# Peaked power-law defect sizes: normalisation, moments and truncation

**Conventions.** The defect size $x>0$ is a diameter. Its probability density $f(x)$ has the dimension of an inverse length, so $f(x)\,dx$ is the fraction of defects with diameter between $x$ and $x+dx$. The density rises as $x^q$ up to the peak size $x_0$ and falls as $x^{-p}$ beyond it, with $q>0$ and $p>1$. Angle brackets denote averages over $f$, and $\ln$ is the natural logarithm.

## Problem 1. Peak density

The density is continuous at $x_0$ and has unit area.

(a) Find the peak density $C=f(x_0)$.

(b) Find the fraction of defects smaller than $x_0$.

### Solution 1

**(a)** Write the two branches as $A x^q$ and $B x^{-p}$. Continuity at $x_0$ requires $A x_0^q = B x_0^{-p} = C$, hence

$$
f(x)=\begin{cases} C\,(x/x_0)^q, & 0<x\le x_0,\\[2pt] C\,(x_0/x)^p, & x>x_0. \end{cases}
$$

One constant is left, and the area fixes it. The two parts of the area are

$$
\int_0^{x_0} C\left(\frac{x}{x_0}\right)^q dx=\frac{C x_0}{q+1},
\qquad
\int_{x_0}^{\infty} C\left(\frac{x_0}{x}\right)^p dx=\frac{C x_0}{p-1}.
$$

The second integral converges because $p>1$. Adding the parts gives

$$
C x_0\left(\frac{1}{q+1}+\frac{1}{p-1}\right)=C x_0\,\frac{q+p}{(q+1)(p-1)}=1,
$$

and therefore

$$
\boxed{C=\frac{(q+1)(p-1)}{(q+p)\,x_0}}
$$

**(b)** The fraction below the peak is the first part of the area:

$$
\frac{C x_0}{q+1}=\frac{p-1}{q+p}.
$$

The fraction above the peak is $(q+1)/(q+p)$. The two fractions are equal when $p-1=q+1$, that is, when $p=q+2$. In that case $x_0$ is the median.

## Problem 2. Moments and their existence

For real $k\ge 0$ let $M_k=\langle x^k\rangle$.

(a) Find the condition on $p$ under which $M_k$ is finite.

(b) Find $M_k$ under that condition.

(c) State for which $p$ the mean is finite while the second moment is infinite.

### Solution 2

**(a)** The branch below $x_0$ contributes

$$
C x_0^{-q}\int_0^{x_0}x^{q+k}\,dx=\frac{C x_0^{k+1}}{q+k+1},
$$

which is finite for every $k\ge0$. The tail contributes $C x_0^p\int_{x_0}^{\infty}x^{k-p}\,dx$. This integral converges if and only if $k-p<-1$, so $M_k$ is finite if and only if $p>k+1$.

**(b)** For $p>k+1$ the tail contributes $C x_0^{k+1}/(p-k-1)$. The sum of both contributions is

$$
M_k=C x_0^{k+1}\left(\frac{1}{q+k+1}+\frac{1}{p-k-1}\right)
=C x_0^{k+1}\,\frac{q+p}{(q+k+1)(p-k-1)}.
$$

Inserting $C$ from Problem 1 cancels the factor $q+p$:

$$
\boxed{M_k=\frac{(q+1)(p-1)}{(q+k+1)(p-k-1)}\;x_0^k,\qquad p>k+1}
$$

Setting $k=0$ returns $M_0=1$, the unit area.

**(c)** The mean needs $p>2$ and the second moment needs $p>3$. For $2<p\le3$ the mean is finite and the second moment is infinite.

## Problem 3. The case $q=1$, $p=3$

(a) Write down the density and its cumulative distribution $F(x)$.

(b) Find the median and the mean.

(c) Show how the second moment diverges.

### Solution 3

**(a)** Problem 1 gives $C=2\cdot2/(4x_0)=1/x_0$. Hence

$$
f(x)=\begin{cases} x/x_0^2, & 0<x\le x_0,\\[2pt] x_0^2/x^3, & x>x_0, \end{cases}
\qquad
F(x)=\begin{cases} x^2/(2x_0^2), & 0<x\le x_0,\\[2pt] 1-x_0^2/(2x^2), & x>x_0. \end{cases}
$$

The upper branch of $F$ follows by subtracting the tail area $\int_x^\infty x_0^2\,y^{-3}\,dy=x_0^2/(2x^2)$ from 1. Both branches equal $1/2$ at $x_0$.

**(b)** Since $F(x_0)=1/2$, the median is $x_0$. The mean is

$$
\langle x\rangle=\int_0^{x_0}\frac{x^2}{x_0^2}\,dx+\int_{x_0}^{\infty}\frac{x_0^2}{x^2}\,dx
=\frac{x_0}{3}+x_0=\boxed{\frac{4x_0}{3}}
$$

The formula of Problem 2 gives the same value, $2\cdot2\,x_0/(3\cdot1)$. The larger half of the defects supplies three quarters of the mean.

**(c)** Integrate $x^2f(x)$ up to a finite size $X\ge x_0$:

$$
\int_0^{X}x^2f(x)\,dx=\int_0^{x_0}\frac{x^3}{x_0^2}\,dx+\int_{x_0}^{X}\frac{x_0^2}{x}\,dx
=x_0^2\left(\frac14+\ln\frac{X}{x_0}\right).
$$

This grows without bound as $X\to\infty$, and each doubling of $X$ adds the same amount $x_0^2\ln2$. The second moment diverges logarithmically.

## Problem 4. Truncation at a largest size

Keep $q=1$, $p=3$, but let no defect exceed a size $X>x_0$. The density below $X$ keeps its shape and is rescaled to unit area. Write $u=x_0/X$, so that $0<u<1$.

(a) Find the rescaling factor.

(b) Find the mean $m$ and the second moment $m_2$ of the truncated density.

(c) For $X\ge2x_0$, find the share of defects larger than $X/2$ and their share of the second moment.

### Solution 4

**(a)** The area of $f$ below $X$ is

$$
Z=F(X)=1-\frac{x_0^2}{2X^2}=1-\frac{u^2}{2}.
$$

The truncated density is $f(x)/Z$ for $x\le X$ and zero for $x>X$.

**(b)** The mean integral, stopped at $X$, is

$$
\frac{x_0}{3}+x_0^2\left(\frac1{x_0}-\frac1X\right)=\frac{4x_0}{3}-\frac{x_0^2}{X}.
$$

Division by $Z$ gives the mean. Division of the integral of Problem 3(c) by $Z$ gives the second moment:

$$
\boxed{m=X\,\frac{\tfrac43u-u^2}{1-\tfrac12u^2},\qquad
m_2=x_0^2\,\frac{\tfrac14+\ln(1/u)}{1-\tfrac12u^2}}
$$

Both are finite. As $X\to\infty$ at fixed $x_0$, the mean tends to $4x_0/3$ and $m_2$ diverges.

The truncated mean lies below $4x_0/3$. Indeed, $m<\tfrac43uX$ is equivalent to $\tfrac43u-u^2<\tfrac43u-\tfrac23u^3$, which reduces to $u<3/2$, and this holds because $u<1$.

**(c)** For $X\ge2x_0$ the interval from $X/2$ to $X$ lies in the tail. The number share is

$$
\phi_0=\frac1Z\int_{X/2}^{X}\frac{x_0^2}{x^3}\,dx=\frac{x_0^2}{2Z}\left(\frac{4}{X^2}-\frac{1}{X^2}\right)=\frac{3u^2}{2Z}.
$$

The same interval contributes $x_0^2\ln2/Z$ to $m_2$, so its share of the second moment is

$$
\phi_2=\frac{\ln2}{\tfrac14+\ln(1/u)}.
$$

As $u\to0$, the number share falls as $u^2$, while the second-moment share falls as $1/\ln(1/u)$.

## Problem 5. Peak size from a sample mean

The mean $m$ of the truncated density is known, and so is $X$. Let $r=m/X$.

(a) Show that $m$ increases with $x_0$ for $0<x_0<X$, and find the range of $r$.

(b) Solve for $x_0$.

(c) The mean is estimated from $n$ independent defects. Find the standard error of $x_0$ to first order in the error of the mean.

### Solution 5

**(a)** From Problem 4, $r=g(u)$ with $g(u)=(\tfrac43u-u^2)/(1-\tfrac12u^2)$. The numerator of $g'(u)$ is

$$
\left(\tfrac43-2u\right)\left(1-\tfrac12u^2\right)+u\left(\tfrac43u-u^2\right)
=\tfrac43-2u+\tfrac23u^2=\tfrac23(1-u)(2-u).
$$

Hence

$$
g'(u)=\frac{2(1-u)(2-u)}{3\left(1-\tfrac12u^2\right)^2}>0\qquad(0<u<1).
$$

At fixed $X$ the mean therefore increases with $x_0$. The end values are $g(0)=0$ and $g(1)=2/3$, so $0<r<2/3$, and each such $r$ belongs to one $u$.

**(b)** Multiplying $r=g(u)$ by its denominator gives the quadratic

$$
\left(1-\tfrac12r\right)u^2-\tfrac43u+r=0.
$$

At $u=1$ the left side equals $\tfrac12r-\tfrac13$, which is negative for $r<2/3$. The leading coefficient is positive, so 1 lies between the two roots, and the smaller root is the required one. The discriminant is

$$
\tfrac{16}{9}-4r+2r^2=2\left[(1-r)^2-\tfrac19\right],
$$

and therefore

$$
\boxed{x_0=X\,\frac{\tfrac43-\sqrt{2\left[(1-r)^2-\tfrac19\right]}}{2-r}}
$$

**(c)** The variance of one diameter is $\sigma^2=m_2-m^2$, which is finite because of the truncation. The mean of $n$ independent diameters has the standard error $\sigma/\sqrt n$. Since $m=Xg(u)$ and $x_0=Xu$, the slope is $dm/dx_0=g'(u)$. To first order,

$$
\delta x_0=\frac{\sigma}{\sqrt n\;g'(u)}.
$$

## Problem 6. Average critical area of a gap

Two parallel straight lines are separated by a gap of width $s$, with $x_0\le s<X$. Defects are conducting discs, and a disc that overlaps both lines shorts them. For a section of length $L$, count the discs whose centres project onto that section. The lines continue beyond its ends.

(a) Find the critical area for discs of diameter $x$.

(b) Average it over the truncated density.

(c) Disc centres form a Poisson process with mean number $D$ per area, and diameters are independent of each other and of position. Find the probability that none of $N$ such sections is shorted by a counted disc, if their critical regions do not overlap.

### Solution 6

**(a)** Let $y$ be the distance of the disc centre from the middle of the gap. Across the gap the disc reaches from $y-x/2$ to $y+x/2$. It overlaps both lines if $y-x/2<-s/2$ and $y+x/2>s/2$, that is, if $|y|<(x-s)/2$. The critical region is a band of width $x-s$ for $x>s$ and is empty for $x\le s$. The critical area is $L(x-s)$ for $x>s$ and zero otherwise.

**(b)** Because $s\ge x_0$, the tail branch alone enters. Let $\bar w$ be the average critical area per length:

$$
\bar w=\frac{x_0^2}{Z}\int_s^X\frac{x-s}{x^3}\,dx
=\frac{x_0^2}{Z}\left[\left(\frac1s-\frac1X\right)-\frac s2\left(\frac1{s^2}-\frac1{X^2}\right)\right].
$$

The bracket equals $\frac1{2s}-\frac1X+\frac{s}{2X^2}$, which is a perfect square divided by $2s$:

$$
\boxed{\bar w=\frac{x_0^2}{2sZ}\left(1-\frac sX\right)^2}
$$

As $X\to\infty$ this tends to $x_0^2/(2s)$. The average critical area stays finite without truncation because the critical area grows linearly with $x$ and the mean exists.

**(c)** Discs with diameters in $dx$ have the mean number $D f(x)\,dx/Z$ per area. Integrating over diameters and adding the $N$ disjoint regions gives the mean number of shorting discs

$$
\lambda=D\,N\,L\,\bar w.
$$

Independent marking of a Poisson process leaves the number of shorting discs Poisson distributed. The probability of none is $Y=e^{-\lambda}$.

## Problem 7. Etch-chamber flakes truncated at 20 µm

Flakes from an etch chamber are modelled as conducting discs with assumed exponents $q=1$, $p=3$ and a largest diameter $X=$ 20 µm. An exercise sample of 400 independent flakes has a mean diameter of 2.5 µm. A monitor chip carries 200 straight gap sections, each 10 mm long and 3 µm wide, with gap centres 50 µm apart. The sections lie side by side, and the counting rule of Problem 6 applies. The assumed flake density is 5 per cm², with the Poisson premises of Problem 6.

(a) Find $x_0$ and its standard error.

(b) Find the second moment, the standard deviation and the mean area covered by a flake.

(c) Find the number share of flakes larger than half the cutoff, and their share of the covered area.

(d) Find the mean number of shorts and the yield of the monitor.

(e) Repeat the estimate with the untruncated density fitted to the same mean, and compare.

### Solution 7

**(a)** The ratio $r=m/X$ is 0.125, which lies below $2/3$, so Problem 5 applies. It gives $u=$ 0.101 and

$$x_0=uX,$$

which is **2.02 µm**. The area factor is $Z=$ 0.9949. The slope $g'(u)$ is 1.15. With the standard deviation found in (b), the standard error of the sample mean is 0.102 µm, and that of $x_0$ is 0.089 µm.

**(b)** Problem 4 gives $m_2=$ 10.4 µm². The standard deviation $\sqrt{m_2-m^2}$ is 2.04 µm. A disc covers the area $\pi x^2/4$, so the mean covered area per flake is $\pi m_2/4=$ 8.18 µm². This average is finite because of the cutoff. The untruncated density would make it infinite.

**(c)** The cutoff exceeds $2x_0$, so the shares of Problem 4(c) apply. Flakes larger than 10 µm make up $\phi_0=$ 1.54 % of the number. Since covered area is proportional to $x^2$, their share of it is $\phi_2=$ 27.3 %. The area share is more than ten times the number share.

**(d)** The gap is wider than $x_0$ and narrower than $X$, as Problem 6 requires. Each critical region extends less than $X/2$ from its gap centre, and the gap centres are farther apart than $X$, so the regions do not overlap. The average critical width is $\bar w=$ 0.493 µm. The mean number of shorts per monitor is

$$\lambda=D\,N\,L\,\bar w,$$

which is **0.0493**, and the yield $Y=e^{-\lambda}$ is **95.2 %**.

**(e)** Without truncation the mean is $4x_0/3$, so the fitted peak size is $3m/4$. The average critical width is then $\bar w=x_0^2/(2s)$ with this smaller $x_0$.

Let $a$ be the distance between neighbouring gap centres. Without a cutoff there are flakes with $x>s+a$, for which the critical regions of neighbouring gaps overlap. The $N$ regions together then have the width $x-s+(N-1)a$, which is smaller than $N(x-s)$ by $(N-1)(x-s-a)$. The integral of $(x-s-a)f(x)$ over the diameters of these flakes is

$$
\int_{s+a}^{\infty}(x-s-a)\,\frac{x_0^2}{x^3}\,dx=\frac{x_0^2}{2(s+a)}.
$$

The mean number of flakes that short at least one section is therefore

$$
\lambda=D\,L\left[N\bar w-(N-1)\,\frac{x_0^2}{2(s+a)}\right],
$$

and the yield is again $e^{-\lambda}$.

| Quantity | Truncated | Untruncated, same mean |
|---|---|---|
| $x_0$ (µm) | 2.02 | 1.88 |
| $\langle x^2\rangle$ (µm²) | 10.4 | infinite |
| $\bar w$ (µm) | 0.493 | 0.586 |
| $\lambda$ | 0.0493 | 0.0553 |
| Yield (%) | 95.2 | 94.6 |

For these data the untruncated fit gives the smaller peak size but the larger critical width. It places part of the probability beyond the cutoff, where the critical area per flake is largest, and this outweighs the reduction of $x_0$. The untruncated fit also predicts more shorting flakes and a lower yield from the same mean diameter.

The gap width $s$ is varied in the plot of the average critical width $\bar w$ for both fits, with the mean diameter held at 2.5 µm and the cutoff of the truncated density at 20 µm. The untruncated fit gives the larger $\bar w$ over the whole range shown. The ratio of the two widths grows with $s$, because the truncated result falls to zero as the gap approaches the cutoff.

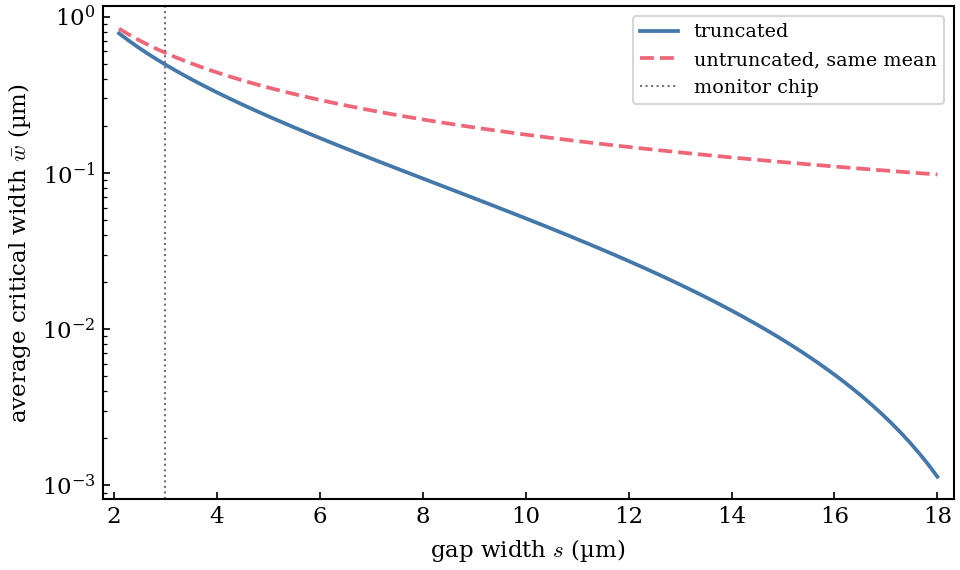

